\section*{Two peak positions in a Fischer--Tropsch product distribution, and the wax fraction}

\textbf{Question.} I am working through an exercise on Fischer--Tropsch synthesis over Co/Al$_2$O$_3$. It prescribes a chain growth probability $\alpha=0.92$ and asks for the Anderson--Schulz--Flory distribution. My notes say that the carbon fraction $w_n$ in products with $n$ carbon atoms peaks at $\alpha=(n-1)/(n+1)$. Solving this for $n$ gives $n=24$. But when I tabulate $w_n$ at the prescribed $\alpha$, the largest entry sits at $n=12$. How can both be right?

I also need the share of the carbon that ends up in wax, which the exercise defines as chains with 21 or more carbon atoms. Is there a closed form for it? And would a different $\alpha$ put more carbon into the middle cut, defined as 10 to 20 carbon atoms? I would like to see the whole derivation, starting from the balances on the surface.

\bigskip
\textbf{Answer.} Both peaks are right, because they are peaks along different directions. Your notes hold $n$ fixed and vary $\alpha$; your table holds $\alpha$ fixed and varies $n$. The wax share has a closed form, and so does the $\alpha$ that maximises a cut. All of this follows from one recursion for the surface chains.

\subsection*{Premises}

\begin{enumerate}
\item Growing chains with $n=1,2,3,\dots$ carbon atoms cover a fraction $\theta_n$ of the surface sites. Initiation creates chains with $n=1$ at a rate $r_i>0$ per site.
\item A chain of length $n$ gains one carbon atom at the rate $r_{p,n}=k_p\theta_n$, and it leaves the surface as a product with $n$ carbon atoms at the rate $r_{t,n}=k_t\theta_n$. The coefficients $k_p$ and $k_t$ are positive and do not depend on $n$. They contain the coverages of the monomer and of any other partner in these steps.
\item No other step creates or consumes chains, and released products do not return to the surface.
\item The surface is in a steady state, with the same $k_p$ and $k_t$ on the whole catalyst.
\end{enumerate}

The growth probability is the share of growth in all events that happen to a chain:
\begin{equation}
\alpha=\frac{r_{p,n}}{r_{p,n}+r_{t,n}}=\frac{k_p}{k_p+k_t},\qquad 0<\alpha<1 .
\label{alpha}
\end{equation}
The coverage $\theta_n$ cancels, so $\alpha$ is the same for every length. All fractions below refer to the released hydrocarbons, with $n=1$ included.

\subsection*{Step 1: mole fractions}

In the steady state, each coverage is constant, so formation balances loss:
\begin{equation}
r_i=(k_p+k_t)\,\theta_1,\qquad
k_p\,\theta_{n-1}=(k_p+k_t)\,\theta_n\quad(n\ge 2).
\label{balance}
\end{equation}
The second balance says $\theta_n=\alpha\,\theta_{n-1}$. Applying it $n-1$ times gives $\theta_n=\alpha^{n-1}\theta_1$. With $\theta_1$ from the first balance and $k_t/(k_p+k_t)=1-\alpha$, products of length $n$ are released at the rate
\begin{equation}
R_n=k_t\theta_n=r_i\,(1-\alpha)\,\alpha^{n-1}.
\label{release}
\end{equation}
Since $\alpha<1$, the geometric series converges to $\sum_{n\ge1}\alpha^{n-1}=1/(1-\alpha)$. Hence $\sum_n R_n=r_i$: every chain that is started is eventually released. Dividing $R_n$ by this total gives the mole fraction
\begin{equation}
x_n=(1-\alpha)\,\alpha^{n-1}.
\label{xn}
\end{equation}

\subsection*{Step 2: carbon fractions}

A product of length $n$ carries $n$ carbon atoms, so
\begin{equation}
w_n=\frac{n\,x_n}{\sum_{m\ge1}m\,x_m}.
\end{equation}
For the denominator, differentiate $\sum_{m\ge0}\alpha^m=1/(1-\alpha)$ with respect to $\alpha$. A power series may be differentiated term by term inside its interval of convergence, which gives $\sum_{m\ge1}m\alpha^{m-1}=1/(1-\alpha)^2$. The mean number of carbon atoms per product molecule is therefore
\begin{equation}
\sum_{m\ge1}m\,x_m=\frac{1}{1-\alpha},
\label{mean}
\end{equation}
and the carbon fraction becomes
\begin{equation}
w_n=n\,(1-\alpha)^2\,\alpha^{n-1}.
\label{wn}
\end{equation}

\subsection*{Step 3: the two peaks}

\textbf{Fixed $n$, variable $\alpha$.} For $n\ge2$, the logarithm of (\ref{wn}) has the derivative
\begin{equation}
\frac{\partial\ln w_n}{\partial\alpha}=\frac{n-1}{\alpha}-\frac{2}{1-\alpha}.
\label{score}
\end{equation}
This is positive when $(n-1)(1-\alpha)>2\alpha$, that is, when $\alpha<(n-1)/(n+1)$, and negative when $\alpha$ is larger. So $w_n$ has a single maximum, located at
\begin{equation}
\alpha_n^{*}=\frac{n-1}{n+1},\qquad
w_n(\alpha_n^{*})=\frac{4n\,(n-1)^{n-1}}{(n+1)^{n+1}}.
\label{single}
\end{equation}
The second expression follows from $1-\alpha_n^{*}=2/(n+1)$. It is the largest share of the carbon that a single length $n\ge2$ can receive under the premises.

\textbf{Fixed $\alpha$, variable $n$.} Now compare neighbouring entries of your table:
\begin{equation}
\frac{w_{n+1}}{w_n}=\alpha\,\frac{n+1}{n}.
\end{equation}
The ratio exceeds 1 when $n<\alpha/(1-\alpha)$ and is below 1 when $n>\alpha/(1-\alpha)$. If $\alpha/(1-\alpha)$ is not an integer, the largest entry is at the first integer above it. If it is an integer, that entry and the next one are equal and share the maximum.

\textbf{What the length in your notes means.} Solving $\alpha=(n-1)/(n+1)$ for $n$ gives $n=(1+\alpha)/(1-\alpha)$. This is also the mean length when each chain is weighted by its carbon. To see this, differentiate $\sum_n w_n=1$ with respect to $\alpha$, which gives $\sum_n w_n\,\partial\ln w_n/\partial\alpha=0$. Inserting (\ref{score}) leads to
\begin{equation}
\frac{\sum_n n\,w_n-1}{\alpha}=\frac{2}{1-\alpha}
\quad\Longrightarrow\quad
\sum_{n\ge1}n\,w_n=\frac{1+\alpha}{1-\alpha}.
\label{carbonmean}
\end{equation}
A small increase of $\alpha$ thus lowers the carbon share of every length below this mean and raises the share of every length above it. The length in your notes marks the border between losing and gaining lengths, whereas your table shows which length holds the most carbon.

\subsection*{Step 4: carbon in chains of length $N$ or more}

Let $W_N=\sum_{m\ge N}w_m$. The tail of the geometric series is $\sum_{m\ge N}\alpha^m=\alpha^N/(1-\alpha)$. Differentiating both sides gives
\begin{equation}
\sum_{m\ge N}m\,\alpha^{m-1}
=\frac{N\alpha^{N-1}(1-\alpha)+\alpha^N}{(1-\alpha)^2}
=\frac{\alpha^{N-1}\left[N-(N-1)\alpha\right]}{(1-\alpha)^2}.
\end{equation}
Multiplication by $(1-\alpha)^2$ yields the closed form you asked for:
\begin{equation}
W_N=\alpha^{N-1}\left[N-(N-1)\alpha\right].
\label{tail}
\end{equation}

Its two factors have a direct meaning. The mole fraction of chains with at least $N$ carbon atoms is $\sum_{m\ge N}x_m=\alpha^{N-1}$, the probability of surviving $N-1$ growth decisions. A chain that has reached length $N$ faces the same odds as a new one, so it gains on average $1/(1-\alpha)-1=\alpha/(1-\alpha)$ further atoms. The mean length in the tail is then $N+\alpha/(1-\alpha)$. Dividing it by the overall mean length (\ref{mean}) gives the bracket in (\ref{tail}).

For $N\ge2$, the derivative of (\ref{tail}) collapses to one term:
\begin{equation}
\frac{dW_N}{d\alpha}=N(N-1)\,\alpha^{N-2}(1-\alpha)>0 .
\label{slope}
\end{equation}
The wax share therefore rises with $\alpha$ throughout $0<\alpha<1$, and it tends to 1 as $\alpha\to1$. An open-ended cut has no optimum inside the interval.

\subsection*{Step 5: the best $\alpha$ for a finite cut}

A cut from $a$ to $b$ carbon atoms, with $2\le a\le b$, is the difference of two tails:
\begin{equation}
Y_{a,b}=W_a-W_{b+1}
=\alpha^{a-1}\left[a-(a-1)\alpha\right]-\alpha^{b}\left[b+1-b\alpha\right].
\label{cut}
\end{equation}
Applying (\ref{slope}) to each tail gives
\begin{equation}
\frac{dY_{a,b}}{d\alpha}
=(1-\alpha)\,\alpha^{a-2}\left[a(a-1)-b(b+1)\,\alpha^{\,b-a+1}\right].
\end{equation}
The factors in front are positive. The bracket decreases with $\alpha$, from $a(a-1)>0$ at $\alpha=0$ to $a(a-1)-b(b+1)<0$ at $\alpha=1$. It changes sign once, so the cut has a single maximum at
\begin{equation}
\alpha_{a,b}^{*}=\left[\frac{a(a-1)}{b(b+1)}\right]^{1/(b-a+1)} .
\label{best}
\end{equation}
To find the yield there, use (\ref{best}) to replace $\alpha^b$ in (\ref{cut}) by $\alpha^{a-1}a(a-1)/[b(b+1)]$. The terms without a further factor $\alpha$ combine to $a-a(a-1)/b=a(b-a+1)/b$. Those with it combine to $-(a-1)\alpha\,(b-a+1)/(b+1)$. Hence
\begin{equation}
Y_{a,b}^{\max}=(b-a+1)\,\alpha^{a-1}\left[\frac{a}{b}-\frac{(a-1)\,\alpha}{b+1}\right]
\quad\text{at}\quad \alpha=\alpha_{a,b}^{*}.
\label{ymax}
\end{equation}
For $a=b=n$, equations (\ref{best}) and (\ref{ymax}) reduce to (\ref{single}), so the rule in your notes is the special case of a cut one carbon atom wide.

\subsection*{Step 6: from carbon fraction to mass fraction}

If the mass of a product were proportional to $n$, then $W_N$ would also be the mass fraction. Suppose instead that all products are alkanes C$_n$H$_{2n+2}$. Each molecule then has the mass of $n$ CH$_2$ units plus two hydrogen atoms. Let $q$ be the mass of two hydrogen atoms divided by the mass of one CH$_2$ unit. The mass of a molecule is proportional to $n+q$, and with $\sum_{m\ge N}m\,x_m=W_N/(1-\alpha)$ the mass fraction of the tail is
\begin{equation}
W_N^{\mathrm{mass}}
=\frac{W_N/(1-\alpha)+q\,\alpha^{N-1}}{1/(1-\alpha)+q}
=\frac{W_N+q(1-\alpha)\,\alpha^{N-1}}{1+q(1-\alpha)} .
\label{mass}
\end{equation}
The bracket in (\ref{tail}) equals $1+(N-1)(1-\alpha)$, so $W_N>\alpha^{N-1}$ for $N\ge2$. The mass fraction (\ref{mass}), a weighted mean of $W_N$ and $\alpha^{N-1}$, is then smaller than the carbon fraction.

\subsection*{Numerical illustration: wax at the prescribed $\alpha$}

Take $\alpha=0.92$ for the Co/Al$_2$O$_3$ catalyst, as your exercise prescribes. The values below are those of the model with this $\alpha$.

First, the two peaks. Here $\alpha/(1-\alpha)=11.5$, so the largest table entry is at $n=12$, with $w_n=0.0307$. The carbon-weighted mean length is $(1+\alpha)/(1-\alpha)=24$. At that length $w_n=0.0226$, which is the highest value this length can reach at any $\alpha$, yet it is smaller than the entry at $n=12$.

For the wax, set $N=21$ in (\ref{tail}):
\begin{equation}
W_N=0.1887\times 2.6=0.4906.
\end{equation}
So 18.9\% of the product molecules are wax, and they hold 49.1\% of the carbon. If all products are alkanes, atomic masses of 12.011 amu for carbon and 1.008 amu for hydrogen give $q=0.144$, and (\ref{mass}) gives a wax mass fraction of 48.7\%.

The slope (\ref{slope}) is 6.89. To first order, raising $\alpha$ by one hundredth therefore adds 6.89 percentage points to the carbon share of the wax.

The middle cut, with $a=10$ and $b=20$, receives a carbon fraction of 0.3215, and the shorter chains receive the remaining 0.1879. By (\ref{best}), the middle cut would be largest at $\alpha=0.869$, where (\ref{ymax}) gives 0.3975. A lower $\alpha$ than the prescribed one would thus favour the middle cut, at the expense of the wax: at $\alpha=0.869$ the wax would hold 22.0\% of the carbon.

How does the carbon divide among the three cuts when $\alpha$ changes? The plot shows their carbon fractions against $\alpha$, with the middle cut fixed at 10 to 20 carbon atoms and the wax at 21 or more. As $\alpha$ rises, the shorter chains lose carbon and the wax gains it throughout, whereas the middle cut passes through a maximum at $\alpha=0.869$, below the prescribed $\alpha=0.92$.

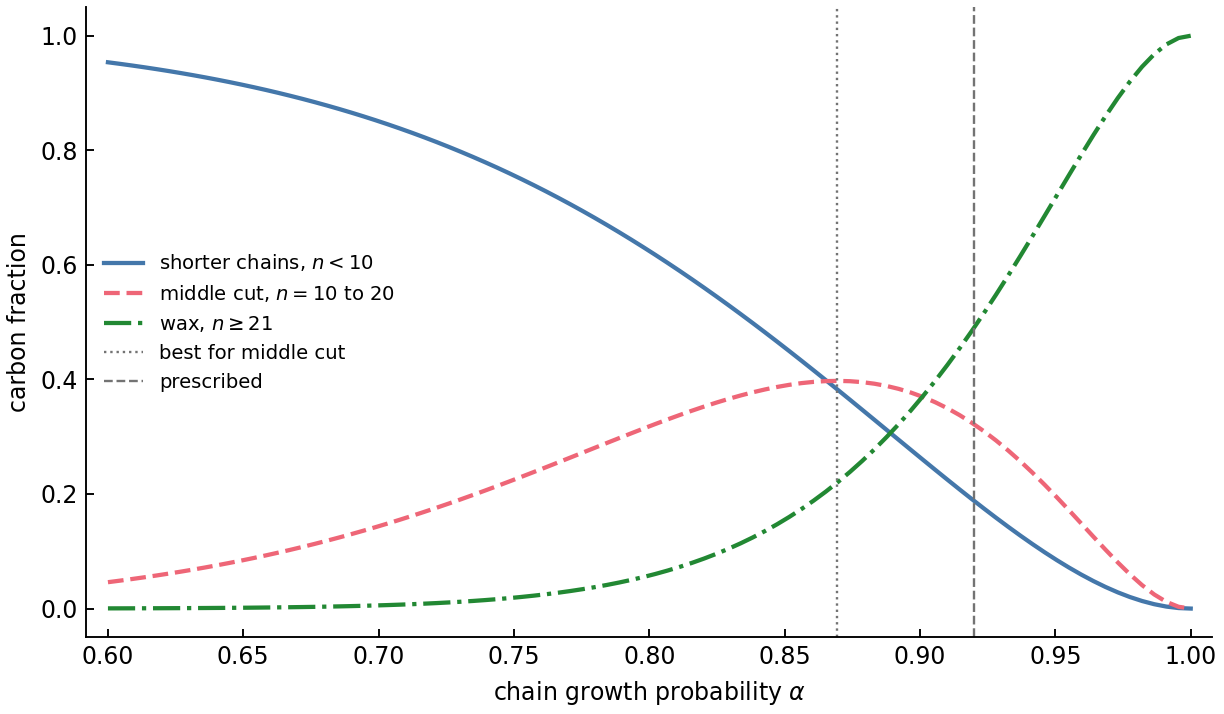

